# Manganese on the gallium site of GaN: a two-level model of its t₂ states

Take a Ga atom out of GaN and four nitrogen hybrids are left pointing at the empty site. Put a Mn atom there and its five d orbitals meet these four hybrids. This guide finds the resulting one-electron levels twice, by elimination and by a variational angle. At each **Predict**, stop and answer before reading on.

## Setting up the model

The premises are these.

- The site is an ideal tetrahedron, with any trigonal distortion set to zero. Mn sits at the centre and the four N atoms lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$.
- One spin channel is treated, with real, orthonormal orbitals. Mn orbitals other than d are left out.
- All five d orbitals have the energy $E_d$ before coupling.
- Each N atom carries one hybrid $h_k$, symmetric about its bond axis, with energy $E_h$. Two different hybrids are coupled by $-u$, with $u>0$.
- A hybrid couples with strength $t>0$ to the d orbital that is axially symmetric about the same bond. Its coupling to the other four d orbitals of that axis vanishes by symmetry.

Start with the hybrids alone. Their sum $(h_1+h_2+h_3+h_4)/2$ is the $a_1$ state, at $E_h-3u$. The three remaining combinations form the vacancy $t_2$ level:

$$v_{yz}=\tfrac12(h_1+h_2-h_3-h_4),\quad v_{xz}=\tfrac12(h_1-h_2+h_3-h_4),\quad v_{xy}=\tfrac12(h_1-h_2-h_3+h_4).$$

In each of them the coupling $-u$ raises the energy by $u$, so

$$E_v=E_h+u .$$

**Predict:** which of the five d orbitals can couple to the hybrids?

Let $\mathbf n$ be the unit vector along a bond. The axial d orbital of that bond contains the standard orbitals with the coefficients

$$D_{yz}=\sqrt3\,n_yn_z,\quad D_{xz}=\sqrt3\,n_xn_z,\quad D_{xy}=\sqrt3\,n_xn_y,$$

$$D_{x^2-y^2}=\tfrac{\sqrt3}{2}(n_x^2-n_y^2),\quad D_{3z^2-r^2}=\tfrac12(3n_z^2-1).$$

The coupling of a standard orbital to the hybrid is $t$ times its coefficient. On all four bonds $n_x^2=n_y^2=n_z^2=1/3$, so the last two coefficients vanish. These two orbitals form the $e$ pair, and **$e$ stays at $E_d$**.

The other three are the $t_2$ orbitals. For $d_{yz}$ the four couplings are $t/\sqrt3$ times the signs $+,+,-,-$. These are the signs in $v_{yz}$, so

$$V=\langle d_{yz}|H|v_{yz}\rangle=4\cdot\frac12\cdot\frac{t}{\sqrt3}=\frac{2t}{\sqrt3}.$$

The sign patterns of $v_{xz}$, $v_{xy}$ and $a_1$ are orthogonal to this one, so $d_{yz}$ couples to none of them. The same holds for the other two partners. The problem has become three identical copies of

$$H=\begin{pmatrix}E_d&V\\V&E_v\end{pmatrix},\qquad V>0,$$

in the basis $(|d\rangle,|v\rangle)$. Define $\Delta=E_v-E_d$, which is positive when the d shell lies below the vacancy level.

## Derivation 1: eliminate the d orbital

Write a state as $c_d|d\rangle+c_v|v\rangle$. The eigenvalue equation has two rows:

$$(E-E_d)\,c_d=V c_v,\qquad (E-E_v)\,c_v=V c_d .$$

**Predict:** can $E$ equal $E_d$?

If it did, the first row would give $c_v=0$, and the second would then give $c_d=0$. No state would be left. So $E\neq E_d$, and division is allowed:

$$c_d=\frac{V}{E-E_d}\,c_v .$$

If $c_v$ were zero, $c_d$ would vanish too, so $c_v\neq0$. Inserting $c_d$ in the second row leaves an equation for the vacancy orbital alone:

$$E-E_v=\frac{V^2}{E-E_d}. \tag{1}$$

The right side is the energy shift that the vacancy orbital receives through the d orbital.

**Predict:** how many solutions are there, and on which sides of $E_d$?

Consider $f(E)=E-E_v-V^2/(E-E_d)$. Its slope $1+V^2/(E-E_d)^2$ is positive. Below $E_d$ it rises from $-\infty$ to $+\infty$, and above $E_d$ it does so again. There is one root on each side, so the $e$ level lies between the two $t_2$ levels:

$$E_-<E_d<E_+ .$$

To get the roots, multiply (1) by $E-E_d$:

$$E^2-(E_d+E_v)E+E_dE_v-V^2=0 .$$

Completing the square and using $(E_d+E_v)^2/4-E_dE_v=(E_d-E_v)^2/4$ gives

$$\boxed{E_\pm=\frac{E_d+E_v}{2}\pm\sqrt{\frac{(E_d-E_v)^2}{4}+V^2}}$$

The amplitude ratio also gives the d weight. With $c_d^2+c_v^2=1$,

$$w_d(E)=\frac{V^2}{V^2+(E-E_d)^2}. \tag{2}$$

### The deep-d limit

Let $\Delta>0$ and write $E_+=E_v+s$. Since $f(E_v)=-V^2/\Delta<0$ and $f$ rises, the root lies above $E_v$, so $s>0$. Equation (1) becomes

$$s=\frac{V^2}{\Delta+s}.$$

**Predict:** is $V^2/\Delta$ too large or too small for $s$?

Dropping the positive $s$ from the denominator makes the fraction larger, so $s<V^2/\Delta$. Putting this upper bound back into the denominator makes the fraction smaller. Together,

$$\frac{V^2/\Delta}{1+V^2/\Delta^2}<s<\frac{V^2}{\Delta}.$$

As $V/\Delta\to0$ the two bounds merge relative to each other, and

$$E_+\simeq E_v+\frac{V^2}{E_v-E_d}.$$

For the weight, put $E_+-E_d=\Delta+s$ into (2) and divide by $V^2/\Delta^2$:

$$\frac{w_d(E_+)}{V^2/\Delta^2}=\frac{1}{V^2/\Delta^2+(1+s/\Delta)^2}.$$

Because $0<s/\Delta<V^2/\Delta^2$, the right side tends to 1. Hence

$$w_d(E_+)\simeq\frac{V^2}{(E_v-E_d)^2}.$$

The upper state becomes the vacancy state with a small admixture of d. This is the vacancy-model limit.

## Derivation 2: turn a mixing angle

This route starts again from $H$ and solves no secular equation. A real normalised state is fixed by one angle:

$$|\theta\rangle=\cos\theta\,|v\rangle+\sin\theta\,|d\rangle .$$

Its d weight is $\sin^2\theta$, and its mean energy is

$$\varepsilon(\theta)=E_v\cos^2\theta+E_d\sin^2\theta+2\sin\theta\cos\theta\,V .$$

**Predict:** what is special about an angle at which $\varepsilon$ is stationary?

The derivative is $\varepsilon'(\theta)=2\langle\theta'|H|\theta\rangle$, where $|\theta'\rangle=-\sin\theta|v\rangle+\cos\theta|d\rangle$ is orthogonal to $|\theta\rangle$. If it vanishes, $H|\theta\rangle$ has no part along the one other direction of the space. Then $H|\theta\rangle$ is a multiple of $|\theta\rangle$, so a stationary state is an eigenstate and $\varepsilon$ is its energy.

Double angles turn the mean energy into a single cosine:

$$\varepsilon(\theta)=\frac{E_d+E_v}{2}+\frac{\Delta}{2}\cos2\theta+V\sin2\theta=\frac{E_d+E_v}{2}+R\cos(2\theta-\varphi),$$

$$R=\sqrt{\frac{\Delta^2}{4}+V^2},\qquad \cos\varphi=\frac{\Delta}{2R},\qquad \sin\varphi=\frac{V}{R}.$$

**Predict:** read off both energies without further algebra.

A cosine is stationary where it equals $+1$ or $-1$. The energies are therefore $(E_d+E_v)/2\pm R$, the boxed result. The upper state has $\theta=\varphi/2$, and its d weight is

$$w_d(E_+)=\sin^2\frac{\varphi}{2}=\frac12\left(1-\frac{\Delta}{2R}\right). \tag{3}$$

The lower state is orthogonal to it and has the d weight $1-w_d(E_+)$.

### The deep-d limit again

For $\Delta>0$ let $x=V/\Delta$, so that $R=(\Delta/2)\sqrt{1+4x^2}$. Binomial expansion for $2x<1$ gives

$$E_+=E_v+\frac{V^2}{\Delta}-\frac{V^4}{\Delta^3}+\dots,\qquad w_d(E_+)=x^2-3x^4+\dots$$

The leading terms agree with the first derivation.

**Predict:** if $E_d$ is shifted slightly, by what fraction of the shift does $E_+$ move?

The angle changes too, but $\varepsilon$ is stationary in the angle, so that change contributes nothing to first order. What remains is the explicit dependence on $E_d$:

$$\frac{\partial E_+}{\partial E_d}=\sin^2\theta=w_d(E_+).$$

A small d weight and a pinned level are thus the same statement. In the deep-d limit $E_+$ follows $E_d$ with the small slope $V^2/\Delta^2$.

## What each route assumes

Both routes share the premises of the model: a tetrahedral site, one d energy, one vacancy $t_2$ level, orthonormal orbitals and a constant $V$. Their energies are one-electron eigenvalues of this cluster.

**Elimination** needs $V\neq0$, since it divides by $E-E_d$. Equation (1) would keep its form if $V$ depended on energy; the step to a quadratic equation uses that $V$ is constant. The bounds on $s$ hold for every $\Delta>0$, and the limiting formulas need $V/\Delta\to0$.

**The mixing angle** needs a real symmetric $H$ in a two-dimensional space. The symmetry gives the factor 2 in $\varepsilon'$, and the dimension leaves one orthogonal direction. The closed forms hold for either sign of $\Delta$, while the expansion requires $V<\Delta/2$.

## Work the numbers

Energies are counted from the valence-band edge. Assume $E_h$ = 0.2 eV, $u$ = 0.2 eV and $t$ = 0.6 eV. These model parameters give $E_v$ = 0.400 eV and $V$ = 0.693 eV. Two assumed positions of the d shell are compared: a deep one at −3.6 eV and a high one at 1.4 eV.

Call a $t_2$ state a *crystal-field resonance* if more than half of its weight is d, and a *dangling-bond hybrid* if less than half is. These names are used here whether the level lies in a band or in the gap.

**Predict:** in which case is the upper state the dangling-bond hybrid?

Equation (3) puts its d weight below one half when $\Delta>0$, which is the deep case.

| Quantity | Deep d shell | High d shell |
|---|---|---|
| $E_-$ (eV) | −3.72 | 0.0456 |
| $e$ level (eV) | −3.6 | 1.4 |
| $E_+$ (eV) | 0.517 | 1.75 |
| d weight of the upper state | 0.0275 | 0.793 |

In the high case the roles are exchanged: the upper state is the crystal-field resonance and the lower one is the hybrid.

The band gap of wurtzite GaN is 3.44 eV at 300 K (compiled value, Wing 2021). With this gap, the model's upper level lies inside the gap in both cases.

**Check the limit.** For the deep shell the limiting formulas give $E_+$ = 0.520 eV and a d weight of 0.0300. The energy is too high by 3.40 meV, in the direction that the bound on $s$ requires.

**Check the pinning.** Lower the deep d shell by a further 1 eV.

**Predict:** will $E_+$ fall by more or less than the tabulated weight times this shift?

It falls by 22.4 meV, against 27.5 meV from the initial slope. The fall is smaller because the d weight, which is the slope, decreases as $\Delta$ grows.

The upper $t_2$ level flattens out just above $E_v$ when the d shell is deep, but climbs alongside the $e$ level when the d shell is high; the two $t_2$ levels never cross, and the $e$ level always runs between them. The curves show $E_+$, $E_-$ and the $e$ level against $E_d$, with $E_v$ = 0.400 eV and $V$ = 0.693 eV held fixed. The vertical lines mark the two d-shell positions of the table.

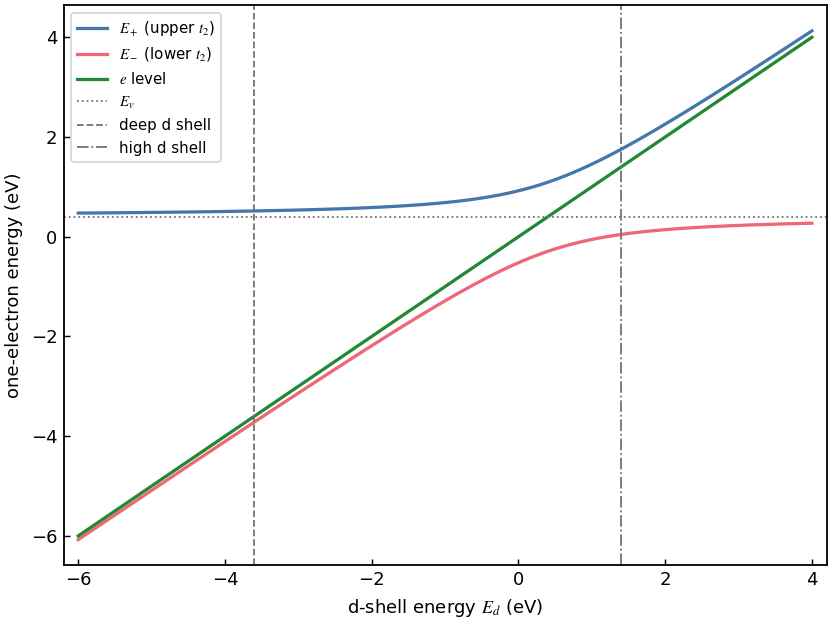

**Last exercise.** How strong may $V$ become before the upper level of the deep case reaches the conduction-band edge $E_g$?

Put $E=E_g$ into equation (1):

$$V_{\max}=\sqrt{(E_g-E_v)(E_g-E_d)} .$$

This gives 4.63 eV for the model. Since $E_+$ rises with $V$, every smaller coupling leaves the level below that edge. It also stays above the valence-band edge, because $E_+>E_v>0$ in this case.